\section*{Equal irreps, unequal bands: limits and scaling in $F222$ and $Fmmm$}

\subsection*{Two band representations}

Take spinless electrons on a face-centred orthorhombic lattice with cell edges $a_x,a_y,a_z$ and lattice vectors $\mathbf R$. Wyckoff position $4a$ is the origin, $\mathbf q_a=0$, and $4b$ is $\mathbf q_b=(0,0,a_z/2)$. Each has one site per primitive cell, with site group $D_2$ in $F222$ and $D_{2h}$ in $Fmmm$. Reciprocal vectors are $\mathbf G=2\pi(n_x/a_x,n_y/a_y,n_z/a_z)$ with integers all even or all odd; call $\mathbf G$ even or odd accordingly. The primitive basis vectors, with indices $(-1,1,1)$, $(1,-1,1)$, $(1,1,-1)$, are odd, and $e^{i\mathbf G\cdot\mathbf q_b}=(-1)^{n_z}$.

Induce one band from each position, using the same one-dimensional irrep $\rho$ of the site group. The Bloch sums $|\mathbf k\rangle=\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\mathbf q)}|\mathbf R+\mathbf q\rangle$ obey $|\mathbf k+\mathbf G\rangle=e^{i\mathbf G\cdot\mathbf q}|\mathbf k\rangle$ and, for a point operation $g$, $g|\mathbf k\rangle=\rho(g)|g\mathbf k\rangle$. Translations act alike on both bands, and a $g$ in the little group of $\mathbf k$ has the character
\begin{equation}
\chi_{\mathbf k}(g)=\rho(g)\,e^{i\mathbf G\cdot\mathbf q},\qquad \mathbf G=g\mathbf k-\mathbf k .
\end{equation}

\textbf{Predict.} Which operations can produce an odd $\mathbf G$?

A twofold rotation or a mirror leaves at least one component of $\mathbf k$ unchanged. One index of $\mathbf G$ is then zero, so $\mathbf G$ is even. Hence in $F222$ the two bands have identical little-group irreps at every $\mathbf k$. Inversion gives $\mathbf G=-2\mathbf k$, which is odd at the $L$ points, such as $\pi(1/a_x,1/a_y,1/a_z)$. In $Fmmm$ the two bands have opposite parities there.

\textbf{Predict.} Are the two $F222$ representations equivalent?

An equivalence is a map $|\mathbf k\rangle_b\mapsto U(\mathbf k)|\mathbf k\rangle_a$ that commutes with the space group, $U$ being a continuous phase factor. It requires $U(\mathbf k+\mathbf G)=e^{i\mathbf G\cdot\mathbf q_b}U(\mathbf k)$, so the phase of $U$ is $\mathbf k\cdot(\mathbf q_b+\mathbf R)$ plus a periodic function, for some $\mathbf R$. It also requires $U(g\mathbf k)=U(\mathbf k)$, so $\mathbf q_b+\mathbf R$ is fixed by all three rotations and must vanish. Since $\mathbf q_b$ is not a lattice vector, the representations are inequivalent.

Take the position operator diagonal in the orbitals. A band state then has normalised coefficients $u_j$ on the Bloch sums, $j=a,b$, with $u_j(\mathbf k+\mathbf G)=e^{-i\mathbf G\cdot\mathbf q_j}u_j(\mathbf k)$, and the Berry phase
\begin{equation}
\gamma=\int_{\mathbf k}^{\mathbf k+\mathbf G} i\,u^\dagger\nabla_{\mathbf k}u\cdot d\mathbf k \pmod{2\pi}.
\end{equation}
For a single orbital $u=e^{-i\mathbf k\cdot\mathbf q}$, so $\gamma=\mathbf G\cdot\mathbf q$. Along each primitive basis vector this is $0$ for $4a$ and $\pi$ for $4b$.

\subsection*{A model and its dimensionless parameters}

Put totally symmetric orbitals on both positions, with energy $-\Delta$ on $4a$ and $+\Delta$ on $4b$. Assume one hopping $t>0$ on the six bonds of half a cell edge along the axes. Add a hopping $\lambda s_xs_ys_z/8$, with $\lambda\ge0$, on the eight bonds $(s_xa_x,s_ya_y,s_za_z)/2$ leaving a $4a$ site, where $s_i=\pm1$. The product of signs is even under the rotations and odd under inversion, so $\lambda=0$ gives $Fmmm$ and $\lambda>0$ gives $F222$. With $(X,Y,Z)=(k_xa_x,k_ya_y,k_za_z)/2$ and Pauli matrices in the basis $(a,b)$,
\begin{equation}
\begin{aligned}
H&=d_x\sigma_x+d_y\sigma_y-\Delta\sigma_z,\\
d_x&=2t(\cos X+\cos Y+\cos Z),\qquad d_y=\lambda\sin X\sin Y\sin Z .
\end{aligned}
\end{equation}
Write $d_x+id_y=re^{i\phi}$. The energies are $\pm E$, with $E=\sqrt{\Delta^2+r^2}$. Since $r=0$ at $(\pi,\pi/2,0)$, the gap is $2|\Delta|$. It stays open as the hoppings are switched off, so the lower band is of type $4a$ for $\Delta>0$ and of type $4b$ for $\Delta<0$.

\textbf{Predict.} On how many parameters can $\gamma$ depend?

The cell edges have dropped out of $H$, and a common energy scale leaves its eigenvectors unchanged. For a given path in $(X,Y,Z)$ there remain the sign of $\Delta$ and two ratios,
\begin{equation}
\tau=\frac{6t}{|\Delta|},\qquad \eta=\frac{\lambda}{|\Delta|}.
\end{equation}

\subsection*{Parity at $L$}

At $L$, where $X=Y=Z=\pi/2$, inversion acts as $\sigma_z$, while $d_x=0$ and $d_y=\lambda$. The splitting $E_L$ and the mean parity $P$ of the lower state are
\begin{equation}\label{eq:parity}
E_L=2\sqrt{\Delta^2+\lambda^2},\qquad P=\frac{\operatorname{sgn}\Delta}{\sqrt{1+\eta^2}} .
\end{equation}
Thus $|P|=1-\eta^2/2+\dots$ for small $\eta$ and $|P|=\eta^{-1}-\eta^{-3}/2+\dots$ for large $\eta$. The leading terms cross at $\eta=1$, whatever $\tau$ is.

\subsection*{Berry phase with mixing}

Smooth lower eigenvectors with the required periodicity are
\begin{equation}
u\propto\begin{pmatrix}E+|\Delta|\\-re^{i\phi}\end{pmatrix}\ (\Delta>0),\qquad
u\propto e^{-iZ}\begin{pmatrix}-re^{-i\phi}\\E+|\Delta|\end{pmatrix}\ (\Delta<0).
\end{equation}
The weight on the higher-energy orbital is $w=(1-|\Delta|/E)/2$. For odd $\mathbf G$ the two cases give
\begin{equation}\label{eq:phases}
\gamma_a=-\delta,\qquad \gamma_b=\pi+\delta,\qquad \delta=\int w\,d\phi .
\end{equation}

\textbf{Predict.} When does strong mixing leave the phases at $0$ and $\pi$?

The form $w\,d\phi$ is proportional to $d_x\,dd_y-d_y\,dd_x$, so $\delta=0$ if $d_y=0$ along the path. In $Fmmm$ this holds on every path. In $F222$ it holds on the staircase $(0,0,0)\to(\pi,0,0)\to(\pi,\pi,0)\to(\pi,\pi,\pi)$, which therefore separates the bands for all $\tau$ and $\eta$.

Now take the straight path $X=Y=Z=s$, $0\le s\le\pi$, through $L$. The point $(\xi,\zeta)=(d_x,d_y)/|\Delta|=(\tau\cos s,\eta\sin^3s)$ runs along the upper edge of the region $D$ given by $|\xi|\le\tau$, $0\le\zeta\le\eta(1-\xi^2/\tau^2)^{3/2}$. The lower edge contributes nothing, so Stokes' theorem gives
\begin{equation}\label{eq:flux}
\delta=\frac12\iint_D\frac{d\xi\,d\zeta}{(1+\xi^2+\zeta^2)^{3/2}}
=\int_0^1\frac{\tau V\,dx}{(1+\tau^2x^2)\sqrt{1+\tau^2x^2+V^2}},
\end{equation}
where $x=\xi/\tau$ and $V=\eta(1-x^2)^{3/2}$.

\subsection*{Four limits on the straight path}

\paragraph{Small $\tau$ and $\eta$.} The region has area $3\pi\tau\eta/8$, and the means of $\xi^2$ and $\zeta^2$ over it are $\tau^2/6$ and $7\eta^2/32$. Expanding the integrand as $1-\tfrac32(\xi^2+\zeta^2)$ gives
\begin{equation}\label{eq:small}
\delta=\frac{3\pi}{16}\,\tau\eta\left(1-\frac{\tau^2}{4}-\frac{21\eta^2}{64}+\dots\right).
\end{equation}

\textbf{Predict.} Does $\delta$ keep growing in proportion to $\tau$?

\paragraph{Large $\tau$, fixed $\eta$.} The region becomes the strip $0\le\zeta\le\eta$. Integration over $\xi$ leaves $\int_0^\eta d\zeta/(1+\zeta^2)$, so $\delta$ saturates. At finite $\tau$ the upper edge is lower by $3\eta\xi^2/(2\tau^2)$ for $|\xi|\ll\tau$. Weighted with the tail $1/(2|\xi|^3)$ on both sides, this deficit integrates to a logarithm cut off at $|\xi|\sim\tau$:
\begin{equation}\label{eq:wide}
\delta=\arctan\eta-\frac{3\eta}{2}\,\frac{\ln\tau}{\tau^2}+O(\tau^{-2}).
\end{equation}
Comparison with \eqref{eq:parity} shows that $\cos\gamma\to P$. The relation $\cos\gamma=P$ of $Fmmm$ thus extends to $F222$ in this limit.

\paragraph{Large $\eta$, fixed $\tau$.} The region becomes the half-strip $|\xi|\le\tau$, $\zeta\ge0$, which gives $\arctan\tau$. At finite $\eta$ each side moves inward by $\tfrac12\tau(\zeta/\eta)^{2/3}$ to leading order. Integrating this deficit along $\zeta$ gives, with Euler's beta function $B$,
\begin{equation}\label{eq:tall}
\delta=\arctan\tau-\frac{\tau\,B(5/6,2/3)}{4\,[\eta(1+\tau^2)]^{2/3}}+O(\eta^{-4/3}).
\end{equation}

\textbf{Predict.} For $\lambda>0$, does the phase on the straight path jump when $\Delta$ changes sign?

\paragraph{Small $|\Delta|$, fixed $t$ and $\lambda>0$.} Both ratios are now large. On this path $r>0$ and $\phi$ rises from $0$ to $\pi$, so expanding $w$ in \eqref{eq:phases} gives
\begin{equation}
\delta=\frac{\pi}{2}-\frac{|\Delta|}{2}\int_0^\pi\frac{d\phi}{r}+O(|\Delta|^3).
\end{equation}
Both $\gamma_a$ and $\gamma_b$ tend to $-\pi/2$ modulo $2\pi$, so there is no jump. The phase on the staircase does jump by $\pi$, and that path contains the point $(\pi,\pi/2,0)$ at which the gap closes.

\subsection*{Crossovers and numbers}

Define a crossover by equating leading terms. For $\eta\ll1$, \eqref{eq:small} meets \eqref{eq:wide} at $\tau=16/(3\pi)\approx 1.70$. For $\tau\ll1$, \eqref{eq:small} meets \eqref{eq:tall} at the same value of $\eta$. For $\tau\gg1$, $\delta$ passes $\pi/4$ near $\eta=1$, the crossover of the parity.

Assume the model values $|\Delta|=0.1$ eV and $t=0.2$ eV, so that $\tau=12$ and the gap is $0.20$ eV. In $Fmmm$ the higher-energy orbital carries the weight $w=0.458$ at $\mathbf k=0$, yet $(P,\gamma)$ is $(+1,0)$ for $4a$ and $(-1,\pi)$ for $4b$. For three assumed values of $\lambda$ that break inversion, \eqref{eq:parity} and \eqref{eq:flux} give the rows below the $Fmmm$ row, with angles in radians.

\begin{center}
\begin{tabular}{cccccc}
$\lambda$ (eV) & $\eta$ & $E_L$ (eV) & $|P|$ & $\delta$ & $\arctan\eta$\\
\hline
0 & 0 & 0.200 & 1 & 0 & 0\\
0.01 & 0.1 & 0.201 & 0.995 & 0.0972 & 0.0997\\
0.1 & 1.0 & 0.283 & 0.707 & 0.7639 & 0.7854\\
1 & 10.0 & 2.010 & 0.100 & 1.4051 & 1.4711
\end{tabular}
\end{center}

For $\lambda>0$, $\delta$ lies below $\arctan\eta$ because $D$ lies inside the strip. In those three rows the two bands have the same irreps at every $\mathbf k$, while their Berry phases on the staircase remain $0$ and $\pi$.

The ratio $\eta$ is varied in the figure, which shows $\delta$ from \eqref{eq:flux} on logarithmic axes at fixed $\tau=0.12$, $1.2$ and $12$. Each of the three curves first grows in proportion to $\eta$ and then levels off towards $\arctan\tau$; for the smallest $\tau$ the two leading terms meet near $\eta=1.70$. The curve for $\tau=12$ stays just below $\arctan\eta$, the limit in which $\cos\gamma=P$.

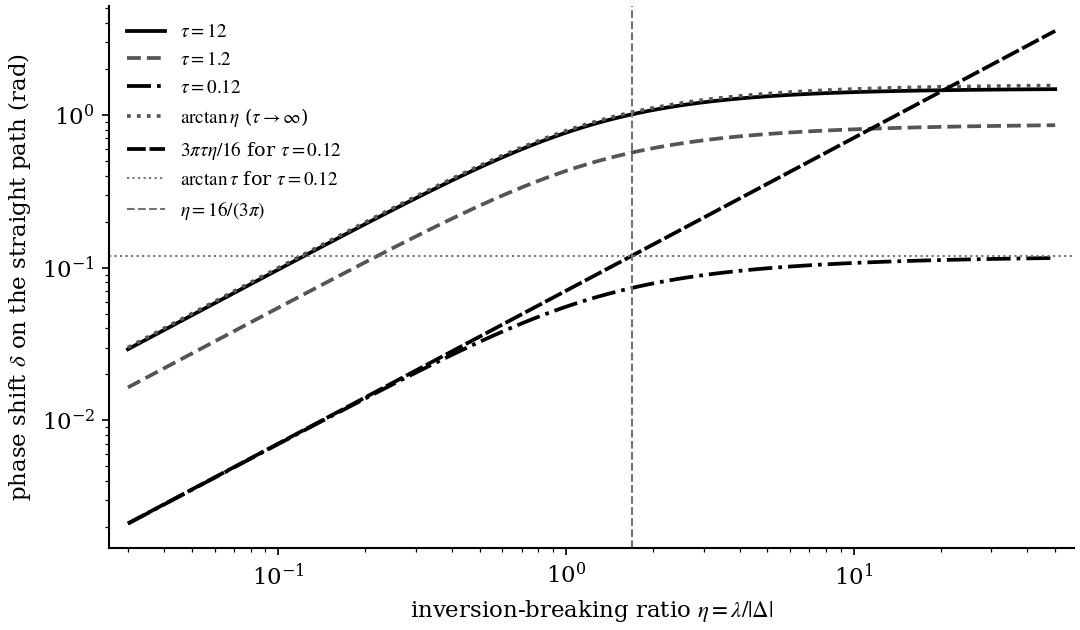

